Four-pad overlay target: which way does each change push the answer?

QUESTION

I have a tungsten grating-over-grating target with period P = 600 nm, read in zero-order reflected light. Four pads have total shifts +P/4 + f + e, −P/4 + f + e, +P/4 − f + e and −P/4 − f + e. Here f = 25 nm is the programmed bias and e = 6 nm is the overlay. I take the difference between the two pads that share +f, and likewise for the two that share −f, and compute e from these two differences.

I would like to predict the response before running numbers. What happens to the signals, the reported overlay and its noise if I change one thing at a time?

1. The overlay doubles to 12 nm.
2. The modulation of the reflectance with shift halves.
3. The bias f becomes 50 nm, or 12.5 nm, on the target and in the recipe.
4. The bias on the target is 26 nm, but the recipe still says 25 nm.
5. The reflectance curve acquires a second harmonic.
6. It acquires a third harmonic instead.

ANSWER

The relation behind all six cases

Let x be the total shift of the upper grating against the lower one, with e and f positive in the same direction. The premise is that all four pads share one reflectance curve,

R(x) = R0 + R1 cos(2πx/P).

The tungsten lines enter this model through R0 and R1. I assume R0 = 0.30 and R1 = 0.040, so the signal sizes below belong to the model.

Write the lengths as phases: ε = 2πe/P and φ = 2πf/P. A shift of P/4 is a phase of π/2, and cos(±π/2 + θ) = ∓sin θ. The two differences are therefore

D(+) = R(P/4 + f + e) − R(−P/4 + f + e) = −2R1 sin(ε + φ)
D(−) = R(P/4 − f + e) − R(−P/4 − f + e) = −2R1 sin(ε − φ).

R0 has cancelled. Now take the sum S and the difference Δ of these signals:

S = D(+) + D(−) = −4R1 sin ε cos φ
Δ = D(+) − D(−) = −4R1 cos ε sin φ.

Their ratio Q = S/Δ equals tan ε / tan φ, so R1 cancels too:

tan(2πe/P) = tan(2πf/P) · [D(+) + D(−)] / [D(+) − D(−)].

I take R1 > 0, 0 < f < P/4 and |e| < P/4. Then Δ is not zero, and the principal arctangent returns e without ambiguity.

For your starting point, D(+) = −0.0255 and D(−) = 0.0158, which gives Q = 0.235. Putting this Q into the formula returns e = 6 nm.

Change 1: the overlay doubles

Reasoning. The slope of each signal with respect to ε is −2R1 cos(ε ± φ). Both phases stay within a quarter turn of zero, so both slopes are negative and both signals move down. D(+) is already negative and grows in magnitude; D(−) is positive and shrinks. The ratio Q is proportional to tan ε at fixed f, and

tan 2ε = 2 tan ε / (1 − tan² ε),

which is larger than 2 tan ε here. Q should slightly more than double.

Calculation. D(+) becomes −0.0302 and D(−) becomes 0.0109. Q rises to 0.471, a factor of 2.008. The arctangent accounts for the excess over two, and the reported overlay is 12 nm.

Change 2: the modulation halves

Reasoning. R1 multiplies D(+) and D(−) alike. Both signals halve, Q stays put, and the reported overlay does not move. The noise does move, because the same reflectance noise now sits on half the signal.

Calculation. Let each pad reflectance carry independent noise of standard deviation σ. S and Δ are then uncorrelated, each with variance 4σ². Differentiating ε = arctan(Q tan φ) gives

dε = cos² ε tan φ (dS − Q dΔ)/Δ.

Squaring, averaging and inserting Δ gives, to first order in σ,

σ_e = [Pσ/(4πR1)] · N, with N² = 1 + cos² ε tan² φ + sin² ε / tan² φ.

With an assumed σ = 0.0001, the starting target has σ_e = 0.127 nm. Halving R1 to 0.0200 at the same σ doubles this to 0.253 nm. The reported overlay remains 6 nm.

Change 3: a different bias, known to the recipe

Reasoning. A larger f raises tan φ and lowers Q, but the recipe multiplies by the new tan φ. The reported overlay is unchanged. What changes is the noise, and here two tendencies compete. A small f makes Δ small, so its noise disturbs the scale. A large f reduces cos φ, so S responds less to overlay.

The expression for N² shows where they balance. Its last two terms have the fixed product sin² ε cos² ε, so their sum is smallest when they are equal:

tan² φ = tan |ε|.

For your overlay this means f = 23.5 nm. Your 25 nm lies above that, so going up to 50 nm must increase the noise.

Going down needs one more step. N² keeps its value when tan φ is replaced by tan ε / tan φ, because the last two terms trade places. The partner of your present bias is therefore the f whose tangent equals your present Q, namely f = 22.0 nm. Since 12.5 nm lies below this partner, halving the bias must increase the noise as well.

Calculation.

f = 12.5 nm: Q = 0.478, σ_e = 0.133 nm
f = 25 nm: Q = 0.235, σ_e = 0.127 nm
f = 50 nm: Q = 0.109, σ_e = 0.138 nm

Doubling the bias raises the noise by 9.23 percent, and halving it raises the noise by 5.12 percent.

The halved, present and doubled biases are compared here on the curve of σ_e against f, with e = 6 nm, P = 600 nm, R1 = 0.040 and σ = 0.0001 held fixed. Your present bias sits close to the minimum at f = 23.5 nm, while the other two lie higher up, on opposite sides of it.

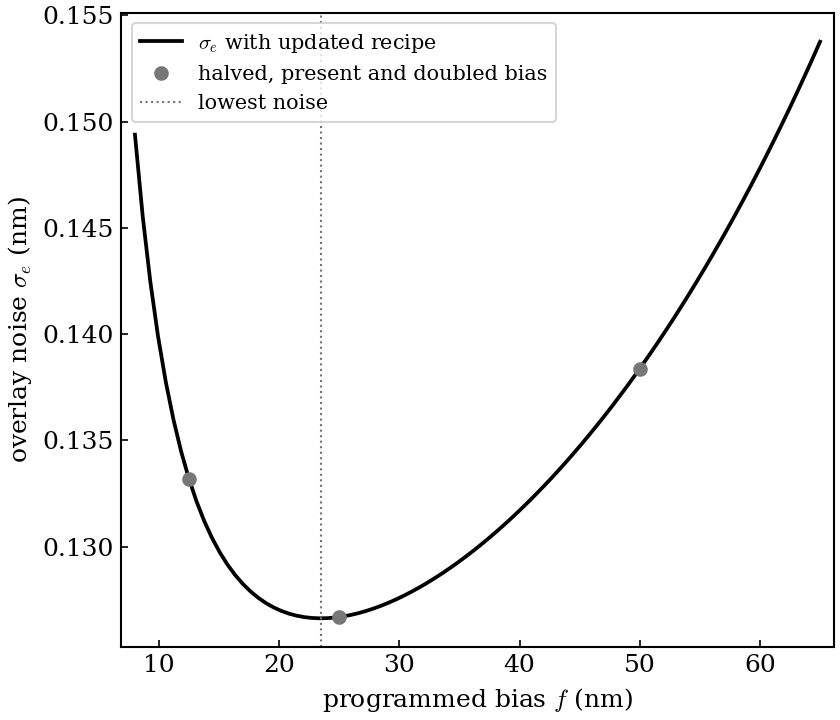

Change 4: the recipe has the wrong bias

Reasoning. The target now has a larger f than the recipe believes. The larger bias lowers Q, and the recipe multiplies this smaller Q by the old, smaller tangent. A positive overlay is reported too small. If e were zero, S would be zero and the report would still be zero, so this error changes the scale of the measurement and leaves its origin in place.

To get the size, call the true bias f + δf. The reported value e_rep obeys

tan(2πe_rep/P) = tan ε · tan(2πf/P) / tan(2π(f + δf)/P).

To first order in δf this becomes

e_rep − e ≈ −δf · sin 2ε / sin 2φ.

Calculation. With δf = 1 nm the first-order estimate is −0.251 nm. The full expression gives e_rep = 5.76 nm, an error of −0.241 nm.

Compare this with a displacement c common to all four pads. It turns e into e + c in every shift, so the report changes by the whole of c. A bias error of opposite sign on the +f and −f pairs is instead multiplied by sin 2ε / sin 2φ, which is 0.251 here.

Change 5: a second harmonic

Reasoning. Add R2 cos(4πx/P) to the curve. The paired pads differ in shift by P/2, which is one full period of this term. Both members of a pair receive the same addition, and the subtraction removes it.

Calculation. For θ = ε + φ or θ = ε − φ,

R2 cos(π + 2θ) − R2 cos(−π + 2θ) = 0.

The effect on D(+), D(−), Q and the reported overlay is zero for any R2.

Change 6: a third harmonic

Reasoning. Add R3 cos(6πx/P) instead. Half a period P is one and a half periods of this term, so it survives the subtraction:

D = −2R1 (sin θ − ρ sin 3θ), with ρ = R3/R1.

Call the bracket g(θ). For small overlay, Q approaches ε g′(φ)/g(φ). Expanding g for small φ gives

φ g′(φ)/g(φ) ≈ 1 − (φ²/3)(1 − 27ρ)/(1 − 3ρ).

Without the harmonic the last fraction is 1. For 0 < ρ < 1/3 it is less than 1, so Q goes up. The recipe still assumes a pure cosine and reports a positive overlay too large.

Calculation. The identities sin 3θ = sin θ (2 cos 2θ + 1) and cos 3θ = cos θ (2 cos 2θ − 1) turn the sum and difference into

tan(2πe_rep/P) = tan ε · [1 − ρ(2 cos 2ε + 1)(2 cos 2φ − 1)] / [1 − ρ(2 cos 2ε − 1)(2 cos 2φ + 1)].

To first order in ρ,

e_rep − e ≈ (P/π) ρ sin 2ε (cos 2ε − cos 2φ).

For positive ρ and 0 < e < f this is positive, in line with the small-angle argument. It changes sign with ρ, and it vanishes at e = 0 and at e = f.

Take an assumed R3 = 0.001, so ρ = 0.0250. The first-order estimate is +0.0755 nm. The full expression gives e_rep = 6.08 nm, an error of +0.0809 nm.

The six responses together

1. Overlay doubled: Q slightly more than doubles; the report follows the true overlay.
2. Modulation halved: Q and the report stay; σ_e doubles at fixed σ.
3. Bias doubled or halved, recipe updated: the report stays; σ_e rises in both cases.
4. Bias larger than the recipe value: the report is low by 0.241 nm.
5. Second harmonic added: no change.
6. Positive third harmonic added: the report is high by 0.0809 nm.